## Office hours: the Hamiltonian of a rotating frame

**Lecturer:** Here are the premises. A nonrelativistic particle of mass $m$ has position $\mathbf r$, canonical momentum $\mathbf p$, orbital angular momentum $\mathbf L=\mathbf r\times\mathbf p$ and spin $\mathbf S$, with $\mathbf J=\mathbf L+\mathbf S$. The frame turns about the origin with constant angular velocity $\boldsymbol\Omega=\Omega\hat{\mathbf z}$ relative to an inertial laboratory. The matrix $R(t)$ turns vectors counterclockwise about $\hat{\mathbf z}$ by $\Omega t$. The potential is fixed to the rotating body, so the laboratory Hamiltonian is

$$H(t)=\frac{\mathbf p^2}{2m}+V\big(R(t)^{-1}\mathbf r\big).$$

The state in the rotating frame is defined as

$$|\psi'\rangle=U|\psi\rangle,\qquad U=e^{\,i\boldsymbol\Omega\cdot\mathbf J\,t/\hbar}.$$

**Student:** Rotations are generated by $e^{-i\theta J_z/\hbar}$. Shouldn't your exponent be negative?

**Lecturer:** That operator turns a state forward by $\theta$. An observer who turns forward sees the state turned backward, which needs the inverse. We can check the sign on the potential. From $[J_z,x]=i\hbar y$ and $[J_z,y]=-i\hbar x$,

$$\frac{d}{dt}(UxU^\dagger)=\frac{i\Omega}{\hbar}U[J_z,x]U^\dagger=-\Omega\,UyU^\dagger,\qquad \frac{d}{dt}(UyU^\dagger)=\Omega\,UxU^\dagger .$$

With $U=1$ at $t=0$, the solution is

$$UxU^\dagger=x\cos\Omega t-y\sin\Omega t,\qquad UyU^\dagger=x\sin\Omega t+y\cos\Omega t,$$

that is, $U\mathbf rU^\dagger=R(t)\mathbf r$. Hence

$$U\,V(R^{-1}\mathbf r)\,U^\dagger=V(R^{-1}R\,\mathbf r)=V(\mathbf r).$$

The potential has become static, as it must for an observer who turns with the body. The momentum obeys the same commutators with $J_z$, so it is also turned by $R$, and $\mathbf p^2$ is unchanged.

**Student:** Then $UHU^\dagger$ is just $\mathbf p^2/2m+V(\mathbf r)$. Where does the rotation enter?

**Lecturer:** Through the time dependence of $U$. Differentiate the state:

$$i\hbar\frac{d}{dt}|\psi'\rangle=i\hbar\dot U|\psi\rangle+UH|\psi\rangle=\big(i\hbar\dot UU^\dagger+UHU^\dagger\big)|\psi'\rangle .$$

Since $\dot U=(i/\hbar)\,\boldsymbol\Omega\cdot\mathbf J\,U$, the first term in the bracket is $-\boldsymbol\Omega\cdot\mathbf J$. Therefore

$$H'=\frac{\mathbf p^2}{2m}+V(\mathbf r)-\boldsymbol\Omega\cdot(\mathbf L+\mathbf S).$$

### The orbital part

**Student:** I expected a Coriolis force and a centrifugal force. I see neither.

**Lecturer:** Complete the square. A cyclic permutation gives $\boldsymbol\Omega\cdot(\mathbf r\times\mathbf p)=(\boldsymbol\Omega\times\mathbf r)\cdot\mathbf p$. Because $\nabla\cdot(\boldsymbol\Omega\times\mathbf r)=0$, we also have $(\boldsymbol\Omega\times\mathbf r)\cdot\mathbf p=\mathbf p\cdot(\boldsymbol\Omega\times\mathbf r)$. So

$$\frac{(\mathbf p-m\boldsymbol\Omega\times\mathbf r)^2}{2m}=\frac{\mathbf p^2}{2m}-\boldsymbol\Omega\cdot\mathbf L+\frac m2(\boldsymbol\Omega\times\mathbf r)^2,$$

and the Hamiltonian becomes

$$\boxed{H'=\frac{(\mathbf p-m\boldsymbol\Omega\times\mathbf r)^2}{2m}-\frac m2(\boldsymbol\Omega\times\mathbf r)^2+V(\mathbf r)-\boldsymbol\Omega\cdot\mathbf S}$$

**Student:** That is algebra. What makes the first term a Coriolis term?

**Lecturer:** The equation of motion. The velocity in the rotating frame is

$$\mathbf v'=\frac i\hbar[H',\mathbf r]=\frac{\mathbf p}{m}-\boldsymbol\Omega\times\mathbf r .$$

Its components are $v'_x=p_x/m+\Omega y$ and $v'_y=p_y/m-\Omega x$, so

$$[v'_x,v'_y]=-\frac{\Omega}{m}[p_x,x]+\frac{\Omega}{m}[y,p_y]=\frac{2i\hbar\Omega}{m}.$$

The kinetic term is $m\mathbf v'^2/2$. Its contribution to the $x$ component of the force is

$$m\,\frac i\hbar\Big[\frac m2v_y'^2,v'_x\Big]=m\,\frac{i}{\hbar}\,\frac m2\,2v'_y\Big(-\frac{2i\hbar\Omega}{m}\Big)=2m\Omega v'_y .$$

The $y$ component is $-2m\Omega v'_x$ in the same way. Together they form $2m\,\mathbf v'\times\boldsymbol\Omega$, the Coriolis force. The scalar term $-\frac m2\Omega^2(x^2+y^2)$ gives minus its gradient, $m\Omega^2(x,y,0)$, the outward centrifugal force.

**Student:** And the magnetic analogy?

**Lecturer:** Use SI units and let $q$ be the signed charge. In a uniform field $\mathbf B$ with $\mathbf A=\frac12\mathbf B\times\mathbf r$, the kinetic term is $(\mathbf p-q\mathbf A)^2/2m$. Matching $q\mathbf A$ to $m\boldsymbol\Omega\times\mathbf r$ gives

$$\mathbf B_{\rm orb}=\frac{2m\boldsymbol\Omega}{q}.$$

Rotation therefore acts on the orbit as this field plus the centrifugal potential.

### Larmor's theorem

**Student:** If rotation imitates a field, can I remove a real field by rotating?

**Lecturer:** You can remove its linear orbital term. Let the laboratory contain a uniform $\mathbf B$ and a potential $V$ symmetric about the axis of $\mathbf B$ through the origin. Leave spin aside for the moment. Since $\nabla\cdot\mathbf A=0$ and $\mathbf A\cdot\mathbf p=\frac12\mathbf B\cdot\mathbf L$,

$$H_B=\frac{\mathbf p^2}{2m}-\frac{q}{2m}\mathbf B\cdot\mathbf L+\frac{q^2}{8m}(\mathbf B\times\mathbf r)^2+V .$$

Each term is invariant under rotations about $\mathbf B$, so a frame turning about that axis merely adds $-\boldsymbol\Omega\cdot\mathbf L$. Choose

$$\boldsymbol\Omega_L=-\frac{q\mathbf B}{2m}.$$

The linear terms cancel, leaving

$$H_B'=\frac{\mathbf p^2}{2m}+V+\frac{q^2}{8m}(\mathbf B\times\mathbf r)^2 .$$

To first order in $\mathbf B$, the motion in the field is the field-free motion turned at $\boldsymbol\Omega_L$. This is Larmor's theorem. For an electron, $q=-e$ with $e>0$, and the turning is along $+\mathbf B$.

**Student:** Something is off. The last term equals $+\frac m2(\boldsymbol\Omega_L\times\mathbf r)^2$. Your boxed formula has a minus sign there.

**Lecturer:** The boxed formula had no real field. With one, the square completes as

$$\frac{(\mathbf p-q\mathbf A)^2}{2m}-\boldsymbol\Omega\cdot\mathbf L=\frac{(\mathbf p-q\mathbf A-m\boldsymbol\Omega\times\mathbf r)^2}{2m}-q(\boldsymbol\Omega\times\mathbf r)\cdot\mathbf A-\frac m2(\boldsymbol\Omega\times\mathbf r)^2 .$$

At the Larmor rate $q\mathbf A=-m\boldsymbol\Omega_L\times\mathbf r$. The middle term is then $+m(\boldsymbol\Omega_L\times\mathbf r)^2$, and adding the last term leaves plus one half. The two signs agree.

### The spin part

**Student:** The term $-\boldsymbol\Omega\cdot\mathbf S$ looks suspicious. Spin has no position, so why should it care about my coordinates?

**Lecturer:** Its components are measured along your axes. Take a free spin with no field. In the rotating frame

$$\frac{d\mathbf S}{dt}=\frac i\hbar[-\boldsymbol\Omega\cdot\mathbf S,\mathbf S]=-\boldsymbol\Omega\times\mathbf S .$$

For the $x$ component this reads $\dot S_x=\Omega S_y$. The spin turns backward at $\Omega$, which is what a spin at rest in the laboratory must do in your frame. Without the coupling, it would wrongly turn along with you.

Now define the gyromagnetic ratio by $\boldsymbol\mu=\gamma\mathbf S$, with Zeeman energy $-\gamma\mathbf S\cdot\mathbf B$. Matching that to $-\boldsymbol\Omega\cdot\mathbf S$ gives the Barnett field

$$\mathbf B_{\rm spin}=\frac{\boldsymbol\Omega}{\gamma}.$$

**Student:** So we have two different magnetic fields for one rotation?

**Lecturer:** Two equivalent fields, one for each kind of moment. The orbital moment is $(q/2m)\mathbf L$, so its ratio is $\gamma_L=q/2m$, and $\boldsymbol\Omega/\gamma_L=2m\boldsymbol\Omega/q$ is the orbital result again. With $\gamma=gq/2m$ for spin,

$$\mathbf B_{\rm spin}=\frac{1}{g}\,\mathbf B_{\rm orb}.$$

The rotation couples to $\mathbf L+\mathbf S$, whereas a magnetic field couples to $\mathbf L+g\mathbf S$. For $g\neq1$, no single field reproduces both couplings.

### A rotating superconductor

**Student:** These fields live in a Hamiltonian. Can rotation produce a field that a magnetometer at rest would read?

**Lecturer:** In a superconductor it can. Consider a model of a rotating niobium cylinder, with these assumed properties:

- The cylinder is long, has radius $R_c$ and turns about its axis. No external field is applied, so $B_z=0$ at its surface.
- The condensate consists of spin-singlet pairs with charge $q_*=-2e$ and mass $m_*=2m_e$, where $m_e$ is the free-electron mass. Its wave function is $\sqrt n\,e^{i\chi}$ with uniform $n$ and a phase $\chi$ free of vortices.
- The remaining charge has density $-nq_*$ and turns rigidly with the lattice. The state is steady, and current from any residual net charge is left out of the model.

The singlet has $\mathbf S=0$, so the spin term drops out. The vector potential is azimuthal and depends on the distance $\rho$ from the axis, so $U$ leaves $(\mathbf p-q_*\mathbf A)^2$ unchanged. The velocity operator in the rotating frame is therefore $(\mathbf p-q_*\mathbf A)/m_*-\boldsymbol\Omega\times\mathbf r$, and on the condensate it gives

$$\mathbf v'=\frac{\hbar\nabla\chi-q_*\mathbf A-m_*\boldsymbol\Omega\times\mathbf r}{m_*}.$$

**Student:** But a magnetometer at rest responds to the laboratory current.

**Lecturer:** Add both carriers in the laboratory:

$$\mathbf j=nq_*(\mathbf v'+\boldsymbol\Omega\times\mathbf r)-nq_*\,\boldsymbol\Omega\times\mathbf r=nq_*\mathbf v'.$$

Take the curl, with $\nabla\times\nabla\chi=0$ and $\nabla\times(\boldsymbol\Omega\times\mathbf r)=2\boldsymbol\Omega$:

$$\nabla\times\mathbf j=-\frac{nq_*}{m_*}(q_*\mathbf B+2m_*\boldsymbol\Omega).$$

Ampère's law for steady currents, $\nabla\times\mathbf B=\mu_0\mathbf j$, and $\nabla\cdot\mathbf B=0$ turn this into

$$\nabla^2\mathbf B=\frac{\mathbf B-\mathbf B_L}{\lambda^2},\qquad \lambda^2=\frac{m_*}{\mu_0nq_*^2},\qquad \boxed{\mathbf B_L=-\frac{2m_*\boldsymbol\Omega}{q_*}=\frac{2m_e\boldsymbol\Omega}{e}}$$

**Student:** Why should the field reach $\mathbf B_L$, rather than stay at zero as it is on the surface?

**Lecturer:** Solve the equation in the cylinder. The solution that is regular on the axis and zero at $\rho=R_c$ is

$$B_z(\rho)=B_L\left[1-\frac{I_0(\rho/\lambda)}{I_0(R_c/\lambda)}\right],$$

where $I_0$ is the modified Bessel function. Its series $I_0(x)=\sum_k(x/2)^{2k}/(k!)^2$ has positive terms for $x>0$, so $I_0(x)>x^2/4$. On the axis the relative shortfall from $B_L$ is thus below $4\lambda^2/R_c^2$.

The field climbs from zero at the surface toward $B_L$ inside, and the wider the cylinder is compared with $\lambda$, the closer the field on the axis comes to $B_L$. The curves show $B_z/B_L$ against $\rho/R_c$, with $R_c/\lambda$ held fixed at 2, 5 and 20.

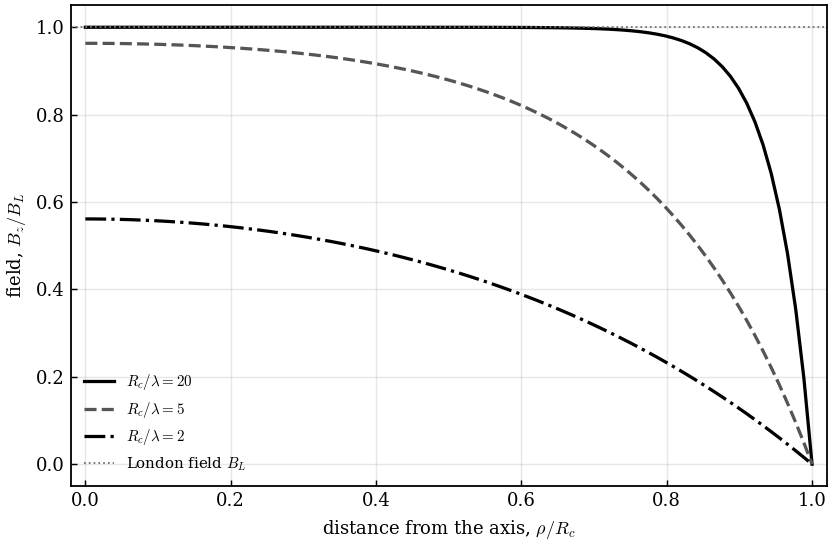

The field $\mathbf B_L$ is the London field, and the magnetic moment that accompanies it is the London moment. It is a real field with the value $-\mathbf B_{\rm orb}$. It cancels the equivalent field $\mathbf B_{\rm orb}$, and it points along $\boldsymbol\Omega$ because the carriers are negative.

### The numbers

**Student:** Let's put in a rotation rate.

**Lecturer:** Take 100 revolutions per second, a radius of 5 mm and an assumed penetration depth $\lambda$ of 100 nm. The angular velocity is $\Omega=$ 628 s⁻¹, and

$$B_L=\frac{2m_e\Omega}{e}$$

gives 7.14 × 10⁻⁹ T. The relative shortfall on the axis is below 1.6 × 10⁻⁹.

**Student:** What would an electron spin in there see? Is its field cancelled too?

**Lecturer:** Place one unpaired test spin on the axis, with an assumed $g$ of 2, and neglect its effect on the condensate. Its gyromagnetic ratio is $\gamma=-ge/2m_e$, so the Barnett field $\Omega/\gamma$ is −3.57 × 10⁻⁹ T. In the rotating frame the spin responds to the sum

$$B_L+\frac{\Omega}{\gamma}=B_L\left(1-\frac1g\right),$$

which is 3.57 × 10⁻⁹ T. The corresponding level splitting is $|\gamma|\hbar B_L(1-1/g)=(g-1)\hbar\Omega$, or 4.14 × 10⁻¹³ eV. The London field cancels the equivalent field $\mathbf B_{\rm orb}$ for the orbit and leaves this splitting for the spin. These values belong to the stated model of the rotating cylinder.